# Least-favourable noncentrality and power of the one-way F test

Three slurry batches for chemical-mechanical planarization (CMP) are compared by removal rate. The largest and smallest of the three true mean rates differ by $D$, and nothing is known about the third. How surely will the F test detect the difference? The answer needs the arrangement of means that makes detection hardest. At each **Predict** prompt, cover the lines below it and write down your own next step.

## 1. Premises and conventions

There are $a\ge 2$ levels (here, batches) with $n\ge 2$ runs at each. Run $j$ at level $i$ gives

$$Y_{ij}=\mu_i+\varepsilon_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n .$$

The means $\mu_i$ are fixed numbers. The errors $\varepsilon_{ij}$ are independent and normal, with mean 0 and the same variance $\sigma^2>0$. Here $\sigma^2$ is the true variance, not an estimate from the data. Write

$$\bar\mu=\frac1a\sum_i\mu_i,\qquad \tau_i=\mu_i-\bar\mu,\qquad \sum_i\tau_i=0 .$$

With $\bar Y_i$ the average at level $i$ and $\bar Y$ the average of all runs, the sums of squares between and within levels are

$$A=n\sum_i(\bar Y_i-\bar Y)^2,\qquad E=\sum_{i,j}(Y_{ij}-\bar Y_i)^2 .$$

The test statistic is

$$F=\frac{A/\nu_1}{E/\nu_2},\qquad \nu_1=a-1,\quad \nu_2=a(n-1).$$

The hypothesis of equal means is rejected when $F>f$. The critical value $f$ is chosen so that rejection has probability $\alpha$, with $0<\alpha<1$, when all means are equal. Power is the probability of rejection for given means.

One convention matters for factors of 2. If $W_1,\dots,W_m$ are independent normal variables with unit variance and means $\eta_k$, then $\sum_k W_k^2$ is called noncentral chi-square with $m$ degrees of freedom and noncentrality $\lambda=\sum_k\eta_k^2$, without a factor $1/2$.

## 2. Where the noncentrality comes from

For a normal sample, the average and the sum of squares about it are independent, and the latter divided by $\sigma^2$ is chi-square with $n-1$ degrees of freedom. The $a$ samples are independent. Hence $V=E/\sigma^2$ is chi-square with $\nu_2$ degrees of freedom and is independent of all the $\bar Y_i$, and so of $A$.

**Predict.** $A$ contains $a$ squared deviations that sum to zero before squaring. How can it be turned into a sum of $a-1$ independent squares?

Rotate the coordinates. Set $Z_i=\sqrt n\,\bar Y_i/\sigma$. These are independent normal variables with unit variance and means $\sqrt n\,\mu_i/\sigma$. Choose an orthogonal matrix $H$ whose first row has every entry equal to $1/\sqrt a$, and let $W=HZ$. An orthogonal matrix preserves independence and unit variance for such a normal vector, and it preserves length. Since $W_1=\sqrt a\,\bar Z$,

$$\sum_{k=2}^{a}W_k^2=\sum_i Z_i^2-a\bar Z^2=\sum_i(Z_i-\bar Z)^2=\frac{A}{\sigma^2}.$$

The vector of means is rotated by the same $H$, so the same algebra gives

$$\lambda=\sum_{k=2}^{a}\eta_k^2=\frac{n}{\sigma^2}\sum_i(\mu_i-\bar\mu)^2=\frac{n\sum_i\tau_i^2}{\sigma^2}.$$

Thus $U=A/\sigma^2$ is noncentral chi-square with $\nu_1$ degrees of freedom and noncentrality $\lambda$. The statistic $F=(U/\nu_1)/(V/\nu_2)$ is noncentral F with the same $\lambda$.

## 3. The noncentral variable as a mixture

To compare powers we need the distribution of $U$. Start with one square $W^2$, where $W$ is normal with mean $\eta$ and unit variance. For $t<1/2$, completing the square gives

$$tw^2-\frac{(w-\eta)^2}{2}=-\frac{1-2t}{2}\left(w-\frac{\eta}{1-2t}\right)^2+\frac{\eta^2t}{1-2t}.$$

Integrating the Gaussian over $w$ yields

$$\mathrm E\,e^{tW^2}=(1-2t)^{-1/2}\exp\left(\frac{\eta^2t}{1-2t}\right).$$

Multiplying the $\nu_1$ independent factors gives

$$\mathrm E\,e^{tU}=(1-2t)^{-\nu_1/2}\exp\left(\frac{\lambda t}{1-2t}\right).$$

The means enter through $\lambda$ alone.

**Predict.** Put $h=\lambda/2$ and use $2t/(1-2t)=1/(1-2t)-1$. Which familiar weights appear when the exponential is expanded?

They are Poisson weights:

$$\mathrm E\,e^{tU}=\sum_{j=0}^{\infty}p_j(h)\,(1-2t)^{-(\nu_1+2j)/2},\qquad p_j(h)=e^{-h}\frac{h^j}{j!}.$$

Each power of $1-2t$ is the moment generating function of a central chi-square variable $X_{\nu_1+2j}$ with $\nu_1+2j$ degrees of freedom. Equality of moment generating functions in an interval around $t=0$ implies equality of distributions. So $U$ is distributed as follows: draw $j$ from the Poisson distribution with mean $h$, then draw $X_{\nu_1+2j}$.

## 4. More noncentrality means more power

Rejection, $F>f$, is the event $U>cV$ with $c=\nu_1f/\nu_2$. The power is therefore

$$\Pi(\lambda)=\sum_{j=0}^{\infty}p_j(h)\,G_j,\qquad G_j=P(X_{\nu_1+2j}>cV).$$

**Predict.** Is $G_{j+1}$ larger or smaller than $G_j$?

It is larger. We may write $X_{\nu_1+2j+2}=X_{\nu_1+2j}+T$, where $T$ is an independent chi-square variable with 2 degrees of freedom. Since $T>0$, the sum exceeds $cV$ whenever $X_{\nu_1+2j}$ does. There is also a positive probability that $X_{\nu_1+2j}<cV<X_{\nu_1+2j}+T$, because the three independent variables have a positive joint density wherever all three are positive. Hence $G_{j+1}>G_j$.

Now differentiate. The numbers $G_j$ lie between 0 and 1, so the series $\sum_j G_jh^j/j!$ converges for every $h$ and may be differentiated term by term. With $p_j'=p_{j-1}-p_j$ and $p_{-1}=0$,

$$\frac{d\Pi}{dh}=\sum_{j=0}^{\infty}p_j(h)\,(G_{j+1}-G_j)>0 .$$

At fixed $a$, $n$ and $\alpha$, power rises strictly with $\lambda$. The hardest arrangement of means is the one with the smallest $\sum_i\tau_i^2$.

## 5. The smallest sum of squares at a given range

Let the largest and smallest means differ by $D>0$. Relabel the levels so that level 1 has the smallest mean and level $a$ the largest. Let $M$ be the midpoint of these two means. Then

$$\mu_1=M-\frac D2,\qquad \mu_a=M+\frac D2,\qquad \mu_i=M+d_i,\quad |d_i|\le\frac D2\quad(1<i<a).$$

**Predict.** Moving one middle mean also moves $\bar\mu$. Which identity keeps track of both effects?

Measure all means from $M$ and subtract the effect of their average. The two extremes cancel in the average, so $\bar\mu-M=\frac1a\sum d_i$, where sums over $d_i$ run over the $a-2$ middle levels. Therefore

$$\sum_i\tau_i^2=\sum_i(\mu_i-M)^2-a(\bar\mu-M)^2=\frac{D^2}{2}+\sum d_i^2-\frac1a\left(\sum d_i\right)^2 .$$

The Cauchy–Schwarz inequality for $a-2$ numbers gives $\left(\sum d_i\right)^2\le(a-2)\sum d_i^2$. Inserting it,

$$\sum_i\tau_i^2\ \ge\ \frac{D^2}{2}+\frac2a\sum d_i^2\ \ge\ \frac{D^2}{2}.$$

If every $d_i=0$, both inequalities are equalities. If some $d_i\ne0$, the second is strict. So the minimum is reached when all other means lie midway between the extremes, and in no other case. For $a=2$ there are no middle levels and the value is $D^2/2$ at once.

Combining this with Section 2 gives the least-favourable noncentrality:

$$\boxed{\lambda_{\min}=\frac{nD^2}{2\sigma^2}}$$

By Section 4, the smallest power at range $D$ is $\Pi(\lambda_{\min})$.

**Predict.** Does this guarantee survive if the range is larger than $D$?

Yes. For a range $D'\ge D$, the same result gives $\lambda\ge nD'^2/(2\sigma^2)\ge nD^2/(2\sigma^2)$. Thus $\Pi(\lambda_{\min})$ is a lower bound on the power for every set of means whose range is at least $D$.

## 6. Power for three levels

For $a=3$ we have $\nu_1=2$ and $\nu_2=3(n-1)$. Put $b=\nu_2/2$, so that $c=f/b$. Repeated integration by parts of the chi-square density gives, for $u\ge0$,

$$P(X_{2+2j}>u)=e^{-u/2}\sum_{k=0}^{j}\frac{(u/2)^k}{k!}.$$

Set $u=cV$ and average over $w=V/2$, whose density is $w^{b-1}e^{-w}/\Gamma(b)$. Each term becomes a gamma integral:

$$\int_0^\infty\frac{w^{b-1}e^{-w}}{\Gamma(b)}\,e^{-cw}\frac{(cw)^k}{k!}\,dw=\frac{\Gamma(b+k)}{\Gamma(b)\,k!}\,\frac{c^k}{(1+c)^{b+k}} .$$

**Predict.** With equal means, $\lambda=0$ and only $j=0$ contributes. What does this say about the critical value?

It says $\alpha=G_0=(1+c)^{-b}$, so

$$c=\alpha^{-1/b}-1,\qquad f=b\left(\alpha^{-1/b}-1\right).$$

Define $x=c/(1+c)=1-\alpha^{1/b}$. Then

$$G_j=\alpha\sum_{k=0}^{j}g_k,\qquad g_k=\frac{\Gamma(b+k)}{\Gamma(b)\,k!}\,x^k .$$

Insert this into the mixture and exchange the order of summation, which is allowed because all terms are nonnegative:

$$\Pi=\alpha\sum_{k=0}^{\infty}g_k\,Q_k(h),\qquad Q_k(h)=\sum_{j=k}^{\infty}p_j(h).$$

Here $Q_0=1$. For $k\ge1$, the derivative of $Q_k$ telescopes to $p_{k-1}$, and $Q_k(0)=0$. Hence

$$Q_k(h)=\frac{1}{(k-1)!}\int_0^h u^{k-1}e^{-u}\,du .$$

This series can be stopped with a known error bound. The binomial series gives $\sum_k g_k=(1-x)^{-b}=1/\alpha$, and $Q_k$ decreases with $k$. The terms beyond $k=K$ therefore add at most $Q_{K+1}(h)$. Since $e^{-u}\le1$ in the integral,

$$Q_{K+1}(h)\le\frac{h^{K+1}}{(K+1)!}.$$

## 7. Illustration: three CMP slurry batches

Each run yields one removal rate, and the premises of Section 1 are taken to hold. The run-to-run standard deviation is an assumed model parameter, $\sigma=$ 0.1 nm/s. The test has level $\alpha=$ 0.05. The plan must give a power of at least 0.8 whenever the largest and smallest batch means differ by $D=$ 0.2 nm/s, wherever the third mean lies.

**Predict.** Where should the third mean be placed for planning, and how does $\lambda$ then grow with $n$?

It belongs midway. Each additional run per batch adds $D^2/(2\sigma^2)=$ 2 to $\lambda_{\min}$. More runs also raise $\nu_2$, so $b$, $f$ and $x$ must be recalculated for each $n$. The series, summed through $k=40$, gives:

| Runs per batch $n$ | $\nu_2$ | $\lambda_{\min}$ | Critical value $f$ | Smallest power |
|---:|---:|---:|---:|---:|
| 2 | 3 | 4 | 9.55 | 0.185 |
| 3 | 6 | 6 | 5.14 | 0.381 |
| 4 | 9 | 8 | 4.26 | 0.560 |
| 5 | 12 | 10 | 3.89 | 0.702 |
| 6 | 15 | 12 | 3.68 | 0.805 |

Every plan with 2 to 5 runs per batch falls short of the target, and the plan with 6 reaches it. The smallest sufficient design thus has 6 runs per batch, or 18 runs in all.

**Predict.** Keep $n=6$ and $D$, but let the third batch have the same mean as one of the extremes. By what factor does $\lambda$ change?

Now $d=\pm D/2$. The identity of Section 5 with $a=3$ gives

$$\sum_i\tau_i^2=\frac{D^2}{2}+\frac23\cdot\frac{D^2}{4}=\frac{2D^2}{3}.$$

This is $4/3$ of the minimum, so $\lambda$ rises from 12 to 16 and the power from 0.805 to 0.908. For this last case, which has the largest $h$ used here, the bound on the omitted terms is 3.18 × 10⁻¹³; for the table entries the bound is smaller.

For the model with the assumed $\sigma$, 6 runs per batch therefore guarantee a power of at least 0.805 at every position of the third mean.

Each power curve is lowest where the third mean lies midway between the extremes, and of the three designs shown only $n=6$ stays above the target throughout; $n=5$ reaches it only when the third mean is close to an extreme. The curves give the power against $d/D$, the offset of the third mean from the midpoint in units of the range, with $D=$ 0.2 nm/s, $\sigma=$ 0.1 nm/s and $\alpha=$ 0.05 held fixed.

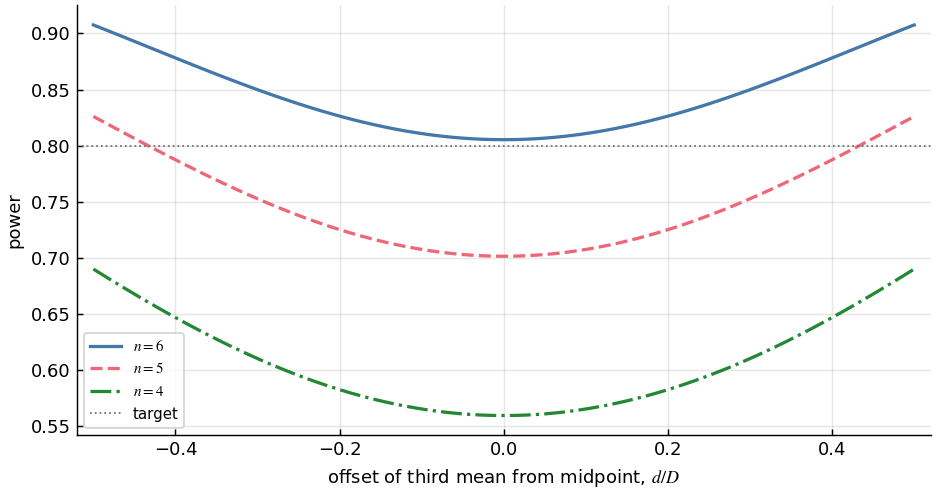

